# Hafnians and the photon statistics of Gaussian states

**Conventions.** Consider $M$ boson modes with $[a_i,a_j^\dagger]=\delta_{ij}$, collected in the column $\xi=(a_1,\dots,a_M,a_1^\dagger,\dots,a_M^\dagger)^T$. The row $\xi^\dagger$ has the entries $\xi_j^\dagger$. A state $\rho$ has the displacement $d=\langle\xi\rangle$. With $\delta\xi=\xi-d$ we define three matrices of order $2M$:

$$\sigma_{ij}=\tfrac12\langle\delta\xi_i\,\delta\xi_j^\dagger+\delta\xi_j^\dagger\,\delta\xi_i\rangle,\qquad Q=\sigma+\tfrac12\mathbb 1,\qquad X=\begin{pmatrix}0&\mathbb 1_M\\ \mathbb 1_M&0\end{pmatrix}.$$

The vacuum has $\sigma=\tfrac12\mathbb 1$ and $Q=\mathbb 1$. For $M$ complex numbers $\beta_k$ put $u=(\beta,-\beta^*)^T$, so that $\xi^\dagger u=\sum_k(\beta_ka_k^\dagger-\beta_k^*a_k)$. The state, pure or mixed, is called Gaussian if its characteristic function is

$$\chi(\beta)=\mathrm{Tr}\big(\rho\,e^{\xi^\dagger u}\big)=\exp\big(d^\dagger u-\tfrac12u^\dagger\sigma u\big).$$

A pattern of photon numbers is written $n=(n_1,\dots,n_M)$, with $|n|=\sum_kn_k$, $n!=\prod_kn_k!$ and $\alpha^n=\prod_k\alpha_k^{n_k}$. Its probability is $P(n)=\langle n|\rho|n\rangle$. A star on a matrix means complex conjugation without transposition.

## Problem 1. Why Q appears in place of σ

Let $|\alpha\rangle$ be a normalised coherent state of the $M$ modes and $z=(\alpha,\alpha^*)^T$. Show that $Q$ is invertible, that $Q^T=XQX$, and that for a Gaussian state

$$\langle\alpha|\rho|\alpha\rangle=\frac{1}{\sqrt{\det Q}}\exp\Big[-\tfrac12(z-d)^\dagger Q^{-1}(z-d)\Big].\tag{1}$$

**Solution.**

*Why the inverse exists.* For any column $v$, the operator $Y=v^\dagger\delta\xi$ gives $v^\dagger\sigma v=\tfrac12\langle YY^\dagger+Y^\dagger Y\rangle\ge0$. The eigenvalues of the Hermitian matrix $Q$ are therefore at least $\tfrac12$. Its inverse exists and its determinant is positive.

*What X does.* Exchanging the two halves of $\xi$ replaces each entry by its adjoint. Since the definition of $\sigma$ is symmetric in the order of the two operators, $(X\sigma X)_{ij}=\sigma_{ji}$. Together with $X^2=\mathbb 1$ this gives $Q^T=XQX$.

*Where the added half comes from.* The commutator of $\beta^*\!\cdot a$ and $\beta\cdot a^\dagger$ is the number $|\beta|^2$, so the Baker–Campbell–Hausdorff formula gives

$$e^{-\beta^*\cdot a}\,e^{\beta\cdot a^\dagger}=e^{\xi^\dagger u}\,e^{-|\beta|^2/2},\qquad |\beta|^2=\tfrac12u^\dagger u.$$

Insert the completeness relation $\int d^{2M}\alpha\,|\alpha\rangle\langle\alpha|/\pi^M=1$ between the two factors on the left, where the integral runs over the real and imaginary parts of all $\alpha_k$. Each exponential then acts on its own eigenstate. The trace with $\rho$ becomes

$$\int\frac{d^{2M}\alpha}{\pi^M}\,\langle\alpha|\rho|\alpha\rangle\,e^{z^\dagger u}=\exp\Big[d^\dagger u-\tfrac12u^\dagger\big(\sigma+\tfrac12\mathbb 1\big)u\Big].$$

The added half is thus the commutator term produced by moving the annihilation operators to the left. Because $z^\dagger u$ is imaginary, the integral is a Fourier transform. By uniqueness of that transform, $\langle\alpha|\rho|\alpha\rangle/\pi^M$ is a normal probability density in which $z$ has mean $d$ and covariance $Q$.

*Why no factor of 2 survives.* Write $z=Lx$ with the real column $x=(\mathrm{Re}\,\alpha,\mathrm{Im}\,\alpha)^T$. Then $LL^\dagger=2\cdot\mathbb 1$, and the covariance $V$ of $x$ obeys $Q=LVL^\dagger$, so $\det Q=4^M\det V$. The prefactor of a normal density in $2M$ real variables is $(2\pi)^{-M}(\det V)^{-1/2}=\pi^{-M}(\det Q)^{-1/2}$. Its quadratic form carries over through $x^TV^{-1}x=z^\dagger Q^{-1}z$. Multiplication by $\pi^M$ gives (1).

## Problem 2. From coherent states to number states

Show that $G(z)=e^{|\alpha|^2}\langle\alpha|\rho|\alpha\rangle$ generates the probabilities $P(n)$, and bring it to the form

$$G(z)=p_0\exp\big(\tfrac12z^TAz+\gamma^Tz\big)\tag{2}$$

with a symmetric matrix $A$.

**Solution.**

*Why the exponential is multiplied in.* The factor $e^{|\alpha|^2}$ removes the normalisation from $|\alpha\rangle=e^{-|\alpha|^2/2}\sum_n\alpha^n|n\rangle/\sqrt{n!}$ and from its adjoint. What remains is a power series whose coefficients are the matrix elements of the state:

$$G=\sum_{m,n}\langle m|\rho|n\rangle\,\frac{(\alpha^*)^m\,\alpha^n}{\sqrt{m!\,n!}}.$$

*Why α and its conjugate count as independent.* Since $|\langle m|\rho|n\rangle|\le1$, the series converges absolutely for all $\alpha$ and may be differentiated term by term. Define $\partial/\partial\alpha_k=\tfrac12(\partial/\partial\,\mathrm{Re}\,\alpha_k-i\,\partial/\partial\,\mathrm{Im}\,\alpha_k)$, and $\partial/\partial\alpha_k^*$ with the opposite sign. These operators give $\partial\alpha_k/\partial\alpha_k=1$ and $\partial\alpha_k^*/\partial\alpha_k=0$, and likewise with the roles exchanged. They therefore act on each monomial as if the $2M$ entries of $z$ were independent variables.

*Why there is one factorial and not two.* Differentiate $n_k$ times with respect to each $\alpha_k$ and each $\alpha_k^*$, and set $z=0$. This selects the term with $m=n$. The derivatives supply $(n!)^2$ and the series supplies $1/n!$, so

$$P(n)=\frac1{n!}\prod_{k=1}^M\Big(\frac{\partial}{\partial z_k}\frac{\partial}{\partial z_{k+M}}\Big)^{n_k}G(z)\Big|_{z=0}.\tag{3}$$

*Where the swap matrix enters.* To use (3), the exponent of (1) must be expressed through $z$ without conjugation. The required identities are $z^\dagger=z^TX$, $d^\dagger=d^TX$ and $|\alpha|^2=\tfrac12z^TXz$. By Problem 1,

$$(XQ^{-1})^T=(XQX)^{-1}X=XQ^{-1},$$

so the two terms linear in $z$ are equal. Collecting powers of $z$ gives (2) with

$$A=X(\mathbb 1-Q^{-1}),\qquad \gamma=XQ^{-1}d=(X-A)\,d,\qquad p_0=\frac{e^{-\gamma^Td/2}}{\sqrt{\det Q}}.\tag{4}$$

The matrix $A$ is symmetric because $X$ and $XQ^{-1}$ are. The unit matrix in $A$ comes from $e^{|\alpha|^2}$, and $p_0=G(0)$ is the probability of finding no photon.

## Problem 3. The hafnian

The hafnian of a symmetric matrix $H$ of even order is defined as follows. Split the row numbers into unordered pairs $\{p,q\}$, multiply the entries $H_{pq}$, and sum over all such pairings. For order 4,

$$\mathrm{Haf}\,H=H_{12}H_{34}+H_{13}H_{24}+H_{14}H_{23}.$$

Order $2m$ has $(2m-1)!!$ pairings, and the empty matrix has hafnian 1. Evaluate (3) for $d=0$.

**Solution.**

*Give each derivative its own label.* Let $\ell_1,\dots,\ell_{2|n|}$ be the list that contains the index $k$ and the index $k+M$, each $n_k$ times, for every mode $k$. Position $p$ in the list stands for the derivative with respect to $z_{\ell_p}$. Define the matrix of order $2|n|$

$$(A_n)_{pq}=A_{\ell_p\ell_q}.$$

Thus rows and columns $k$ and $k+M$ of $A$ are both repeated $n_k$ times, and both are deleted if $n_k=0$.

*Why pairings appear.* For a smooth function $f$, the result of applying the labelled derivatives to $e^f$ is $e^f$ times a sum over all partitions of the positions into blocks. Each block contributes one factor, namely $f$ differentiated by the members of that block. The proof is by induction. A further derivative either acts on $e^f$ and opens a new block, or acts on an existing factor and joins its block. Every partition of the enlarged set arises once in this way.

Now take $f=\tfrac12z^TAz+\gamma^Tz$ at $z=0$. A block with one position $p$ gives $\gamma_{\ell_p}$. A block $\{p,q\}$ gives $\tfrac12(A_{\ell_p\ell_q}+A_{\ell_q\ell_p})=(A_n)_{pq}$. Larger blocks give zero because $f$ is quadratic. For $d=0$ we have $\gamma=0$, so the surviving partitions are the pairings, and

$$\boxed{P(n_1,\dots,n_M)=\frac{\mathrm{Haf}\,A_n}{n_1!\cdots n_M!\,\sqrt{\det Q}}}\tag{5}$$

The premises are a Gaussian state of finitely many modes and zero displacement. Purity was not used.

*Why the diagonal of A still matters.* A hafnian contains no diagonal entry of its own argument. Two different positions can carry the same index, however, so repetition copies $A_{kk}$ to places off the diagonal of $A_n$. For one mode and two photons the list is $(1,1,2,2)$, and

$$\mathrm{Haf}\,A_n=A_{11}A_{22}+2A_{12}^2.$$

*A check of the factorial.* Take one mode with $Q=(1+\bar n)\mathbb 1$, where $\bar n$ is the mean photon number. Then $A=X\,\bar n/(1+\bar n)$. A nonzero term must join each copy of index 1 to a copy of index 2, which can be done in $n!$ ways. This cancels the factorial in (5) and leaves the normalised thermal distribution $P(n)=\bar n^n/(1+\bar n)^{n+1}$.

## Problem 4. Displacement and the loop hafnian

The loop hafnian $\mathrm{lhaf}\,H$ is the sum over all partitions of the row numbers into pairs and single elements. A pair $\{p,q\}$ contributes the factor $H_{pq}$, and a single element $p$, called a loop, contributes $H_{pp}$. Extend (5) to $d\ne0$.

**Solution.**

*The single blocks return.* In the partition sum of Problem 3, a block with one position now contributes $\gamma_{\ell_p}$. Let $\tilde A_n$ be $A_n$ with its diagonal entries replaced by $\gamma_{\ell_1},\dots,\gamma_{\ell_{2|n|}}$. The partition sum is then the loop hafnian of $\tilde A_n$, and

$$\boxed{P(n)=\frac{\exp\big(-\tfrac12d^\dagger Q^{-1}d\big)}{n!\,\sqrt{\det Q}}\;\mathrm{lhaf}\,\tilde A_n}\tag{6}$$

The displacement enters twice, in the loops and in the prefactor. It leaves $Q$ and $A$ unchanged, since these are built from $\delta\xi$. At $d=0$ every loop vanishes and (5) is recovered.

*Repeat first, replace the diagonal afterwards.* For one mode and two photons,

$$\tilde A_n=\begin{pmatrix}\gamma_1&A_{11}&A_{12}&A_{12}\\A_{11}&\gamma_1&A_{12}&A_{12}\\A_{12}&A_{12}&\gamma_2&A_{22}\\A_{12}&A_{12}&A_{22}&\gamma_2\end{pmatrix}.$$

There are three terms without loops, six with two loops and one with four. They sum to

$$\mathrm{lhaf}\,\tilde A_n=(A_{11}+\gamma_1^2)(A_{22}+\gamma_2^2)+4A_{12}\gamma_1\gamma_2+2A_{12}^2.\tag{7}$$

A coherent state of amplitude $\mu$ shows that the order of the two operations matters. It has $Q=\mathbb 1$, $A=0$ and $\gamma=(\mu^*,\mu)^T$. The term made entirely of loops survives, and (6) gives the Poisson law $e^{-|\mu|^2}|\mu|^{2n}/n!$. Replacing the diagonal before the repetition would put $\gamma_1$ and $\gamma_2$ in the places of $A_{11}$ and $A_{22}$. Expression (7) would then be $|\mu+\mu^2|^2$ in place of the required $|\mu|^4$.

## Problem 5. Squeezers, loss and an interferometer

Source $k$ emits the mode $a_k=v_k\cosh r_k+v_k^\dagger\sinh r_k$, where $v_k$ is a mode in its vacuum and $r_k\ge0$. Loss replaces $a_k$ by $\sqrt\eta\,a_k+\sqrt{1-\eta}\,e_k$, with a further vacuum mode $e_k$ and the same transmission $\eta$ for all $k$. An interferometer then maps $a$ to $Ua$ with a unitary matrix $U$. Find $A$ and $\det Q$.

**Solution.**

*Why the state is Gaussian.* Each output operator is linear in the operators of vacuum modes. Its characteristic function is therefore that of the vacuum with a linear substitution in the argument, which is again Gaussian with $d=0$.

*One source.* Dropping the index $k$, we have $\langle a^\dagger a\rangle=\eta\sinh^2r$ and $\langle a^2\rangle=\eta\sinh r\cosh r$. Hence

$$Q=\begin{pmatrix}1+\eta\sinh^2r&\eta\sinh r\cosh r\\ \eta\sinh r\cosh r&1+\eta\sinh^2r\end{pmatrix},\qquad \Delta\equiv\det Q=1+\eta(2-\eta)\sinh^2r.$$

Inverting this matrix and exchanging the rows of $\mathbb 1-Q^{-1}$ gives

$$A=\begin{pmatrix}b&\kappa\\ \kappa&b\end{pmatrix},\qquad b=\frac{\eta\sinh r\cosh r}{\Delta},\qquad \kappa=\frac{\eta(1-\eta)\sinh^2r}{\Delta}.\tag{8}$$

*Why a transpose appears.* The interferometer maps $\xi$ to $W\xi$ with the block-diagonal unitary matrix $W=U\oplus U^*$. Thus $Q$ becomes $WQW^\dagger$, and $\det Q=\prod_k\Delta_k$ is unchanged. Since $XW=W^*X$, the matrix $A$ becomes $W^*AW^\dagger$, which is

$$A=\begin{pmatrix}B^*&C^*\\C&B\end{pmatrix},\qquad B=U\,\mathrm{diag}(b_k)\,U^T,\qquad C=U\,\mathrm{diag}(\kappa_k)\,U^\dagger.\tag{9}$$

*Why the position of the loss does not matter.* Equal loss in all modes multiplies $Q-\mathbb 1$ by $\eta$, and this operation commutes with the transformation by $W$. Equal losses before, within and after the interferometer can therefore be combined into the product of their transmissions.

*When the hafnian becomes a squared modulus.* Call a pair a cross pair if it joins an index up to $M$ with an index above $M$. Cross pairs take their factors from $C$ or $C^*$. For $\eta=1$ we have $C=0$, $b_k=\tanh r_k$ and $\Delta_k=\cosh^2r_k$. The two halves of the list then pair off separately, and for even $|n|$

$$P(n)=\frac{|\mathrm{Haf}\,B_n|^2}{n!\,\prod_k\cosh r_k}.\tag{10}$$

Here $B_n$ has order $|n|$, with row and column $k$ of $B$ repeated $n_k$ times. For odd $|n|$ each half has an odd number of positions, so every pairing contains a cross pair. Odd totals then have probability zero when $C=0$.

## Problem 6. Two lithium niobate sources and a silicon nitride interferometer

Two lithium niobate sources feed a silicon nitride chip. We treat them as a model system in which every parameter is assumed, so the numbers belong to the model and not to the materials. Each source emits one squeezed mode per pulse with an assumed $r$ = 0.6, and the two modes have the same spectrum, timing and polarisation. The assumed transmissions, equal for both paths, are 0.9 for coupling into the chip, 0.95 for the chip and 0.95 for detection. The detectors resolve photon number and have no dark counts.

The chip shifts the phase of input 2 by $\varphi$ and mixes the inputs in a balanced coupler:

$$U=\frac1{\sqrt2}\begin{pmatrix}1&e^{i\varphi}\\1&-e^{i\varphi}\end{pmatrix}.$$

Find the probabilities with up to two photons at each output, the visibility of the $(1,1)$ fringe, and the minimum of $P(2,2)$.

**Solution.**

*The matrices.* The total transmission is $\eta$ = 0.812. Equation (8) and the determinant before it give $\Delta$ = 1.391, $b$ = 0.441 and $\kappa$ = 0.0444. For two equal sources, $\sqrt{\det Q}=\Delta$ and (9) becomes

$$B=b\,e^{i\varphi}\begin{pmatrix}\cos\varphi&-i\sin\varphi\\-i\sin\varphi&\cos\varphi\end{pmatrix},\qquad C=\kappa\,\mathbb 1.$$

With $s=\sin^2\varphi$ we have $|B_{11}|^2=|B_{22}|^2=b^2(1-s)$ and $|B_{12}|^2=b^2s$. A cross pair contributes $\kappa$ if both its ends belong to the same mode, and zero otherwise. The probabilities are symmetric under exchange of the outputs.

*Up to two photons in all.* The pattern $(1,0)$ has a single cross pair. The pattern $(1,1)$ has either one pair within each half or two cross pairs. The pattern $(2,0)$ was counted in Problem 3. Equation (5) gives

$$P(0,0)=\frac1\Delta,\quad P(1,0)=\frac\kappa\Delta,\quad P(1,1)=\frac{b^2s+\kappa^2}{\Delta},\quad P(2,0)=\frac{b^2(1-s)+2\kappa^2}{2\Delta}.$$

The sum $P(2,0)+P(1,1)+P(0,2)=(b^2+3\kappa^2)/\Delta$ is independent of $\varphi$, as conservation of photon number by $U$ requires.

*Three photons.* For $(2,1)$, three cross pairs give $2\kappa^3$. A single cross pair in mode 1 can be chosen in four ways and leaves $|B_{12}|^2$. A single cross pair in mode 2 leaves $|B_{11}|^2$. Thus

$$P(2,1)=\frac{\kappa\,[\,b^2(1+3s)+2\kappa^2\,]}{2\Delta}.$$

*Four photons.* Sort the 105 pairings of $(2,2)$ by their number of cross pairs.

- No cross pair gives $|B_{11}B_{22}+2B_{12}^2|^2=b^4(1-3s)^2$.
- Two cross pairs in the same mode give $2\kappa^2(|B_{11}|^2+|B_{22}|^2)$.
- One cross pair in each mode can be chosen in $4\times4$ ways and gives $16\kappa^2|B_{12}|^2$.
- Four cross pairs give $4\kappa^4$.

Division by $2!\,2!\,\Delta$ yields

$$P(2,2)=\frac{b^4(1-3s)^2+4\kappa^2b^2(1+3s)+4\kappa^4}{4\Delta}.\tag{11}$$

*The numbers.* At every phase, $P(0,0)$ = 0.719 and $P(1,0)$ = 0.0319. The other probabilities per pulse are:

| Pattern | $s=0$ | $s=1/3$ | $s=1$ |
|---|---|---|---|
| $(1,1)$ | 0.00142 | 0.0480 | 0.141 |
| $(2,0)$ | 0.0712 | 0.0480 | 0.00142 |
| $(2,1)$ | 0.00317 | 0.00627 | 0.0125 |
| $(2,2)$ | 0.00706 | 5.54 × 10⁻⁴ | 0.0282 |

*One ratio controls the contrast.* Define $\epsilon=\kappa/b=(1-\eta)\tanh r$, which here equals 0.101. The coincidence probability $P(1,1)$ is largest at $s=1$ and smallest at $s=0$. Its visibility is

$$\frac{P_{\max}-P_{\min}}{P_{\max}+P_{\min}}=\frac{1}{1+2\epsilon^2},$$

which is 0.980 for the model.

*What loss does to a zero of the hafnian.* Without loss, the amplitudes $B_{11}B_{22}$ and $2B_{12}^2$ cancel at $s=1/3$, that is at $\varphi$ = 0.615 rad, and $P(2,2)$ vanishes. With loss, the terms with cross pairs in (11) are positive and fill this zero. Setting the derivative with respect to $s$ to zero gives, for $2\epsilon^2<1$,

$$s_{\min}=\frac{1-2\epsilon^2}{3},\qquad P(2,2)_{\min}=\frac{2\kappa^2b^2}{\Delta}.$$

The model has its minimum at $\varphi$ = 0.608 rad, with probability 5.51 × 10⁻⁴.

The dip in $P(2,2)$, an exact zero at $s=1/3$ without loss, becomes shallower and moves to slightly smaller phase as the transmission falls. The curves show (11) against $\varphi$ at $r$ = 0.6 for no loss, for the loss of the chip alone ($\eta$ = 0.95), for the full model ($\eta$ = 0.812) and for $\eta=1/2$.

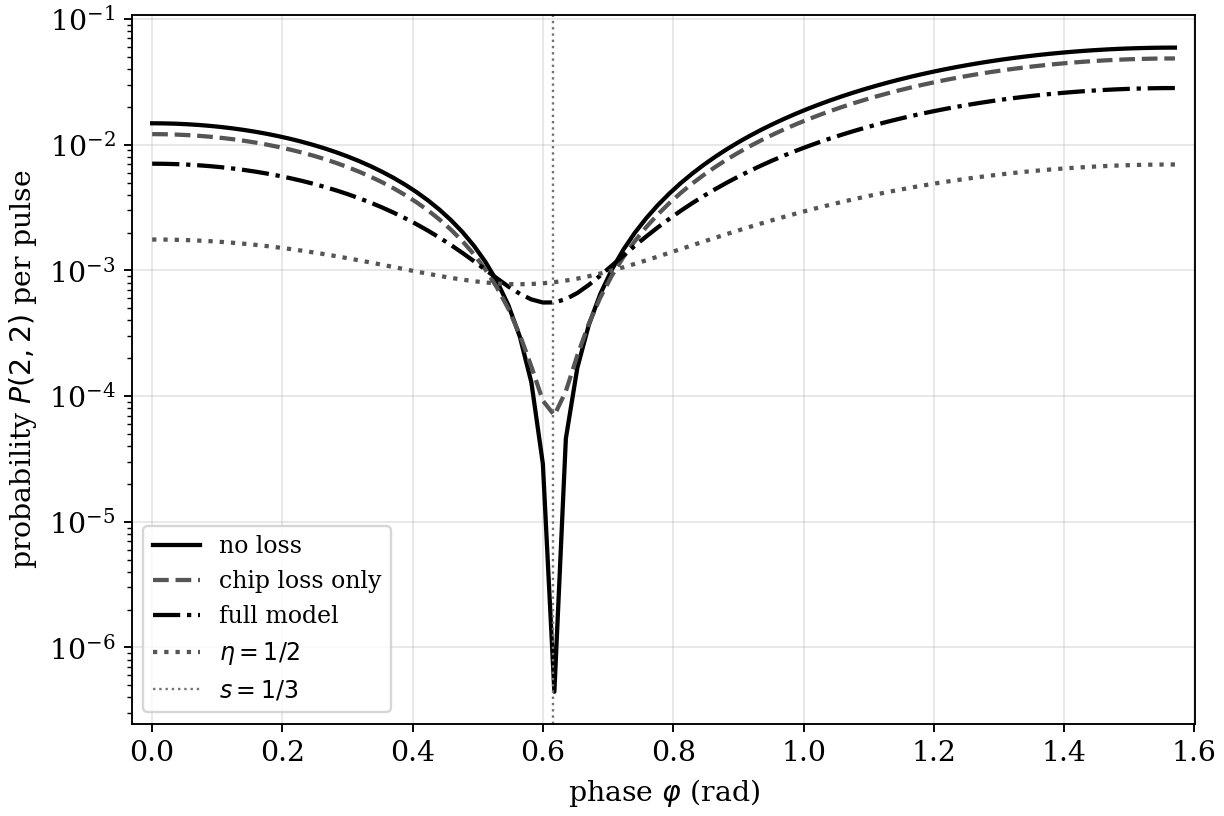

*A second route to one entry.* At $s=1$ the diagonal of $B$ vanishes. For the lossless state, (10) then gives equal photon numbers $m$ at the two outputs, with probability $\tanh^{2m}r/\cosh^2r$. Move the loss behind the chip, where each photon survives independently with probability $\eta$. One photon remains at each output with probability

$$P(1,1)=\sum_{m\ge1}\frac{\tanh^{2m}r}{\cosh^2r}\,\big[m\,\eta\,(1-\eta)^{m-1}\big]^2.$$

The sum is 0.141, in agreement with the table.

## Problem 7. A displaced output of the same chip

Set $\varphi=0$ and displace output 1 by $\mu=iy$, where $y$ is real and $\mu$ is the amplitude after all losses. Find the probabilities $P(0)$, $P(1)$ and $P(2)$ at this output, and choose $y$ to minimise $P(2)/P(0)$. Decide whether a statistical mixture of coherent states could give the same three probabilities.

**Solution.**

*The loop weights.* At $\varphi=0$ both $B$ and $C$ are diagonal. The generating function (2) factorises, so the outputs are independent and output 1 has the matrix (8). With $d=(iy,-iy)^T$, equation (4) gives

$$\gamma=(-ig,\;ig)^T,\qquad g=(1+b-\kappa)\,y,\qquad P(0)=\frac{e^{-gy}}{\sqrt\Delta}.$$

*Why the phase of the displacement matters.* An imaginary amplitude makes $\gamma_1^2=\gamma_2^2=-g^2$. Two loops then have the opposite sign to the pair factor $b$ and can cancel it. Equations (6) and (7) give

$$\frac{P(1)}{P(0)}=\kappa+g^2,\qquad \frac{P(2)}{P(0)}=\tfrac12\big[(b-g^2)^2+4\kappa g^2+2\kappa^2\big].$$

The second ratio is a parabola in $g^2$. For $\epsilon<\tfrac12$ its minimum lies at $g^2=b-2\kappa$, where

$$\frac{P(1)}{P(0)}=b-\kappa,\qquad \frac{P(2)}{P(0)}=\kappa\,(2b-\kappa).$$

For the model this requires $|y|$ = 0.425. The probabilities are $P(0)$ = 0.659, $P(1)$ = 0.261 and $P(2)$ = 0.0245.

*Comparison with mixtures of coherent states.* For such a mixture, the Poisson law of Problem 4 makes $n!\,P(n)$ the average of $|\alpha|^{2n}e^{-|\alpha|^2}$ over a probability distribution of amplitudes $\alpha$. The Cauchy–Schwarz inequality then implies $P(1)^2\le2P(0)P(2)$. At the chosen displacement, the loop hafnian gives

$$R\equiv\frac{2P(0)P(2)}{P(1)^2}=\frac{2\epsilon\,(2-\epsilon)}{(1-\epsilon)^2}.$$

This is below 1 when $3\epsilon^2-6\epsilon+1>0$, which within $\epsilon<\tfrac12$ means $\epsilon<1-\sqrt{2/3}$. At the assumed squeezing, the total transmission must exceed 0.658. The model chip, with $\eta$ = 0.812, meets this condition and has $R$ = 0.474, so no mixture of coherent states reproduces its probabilities for zero, one and two photons.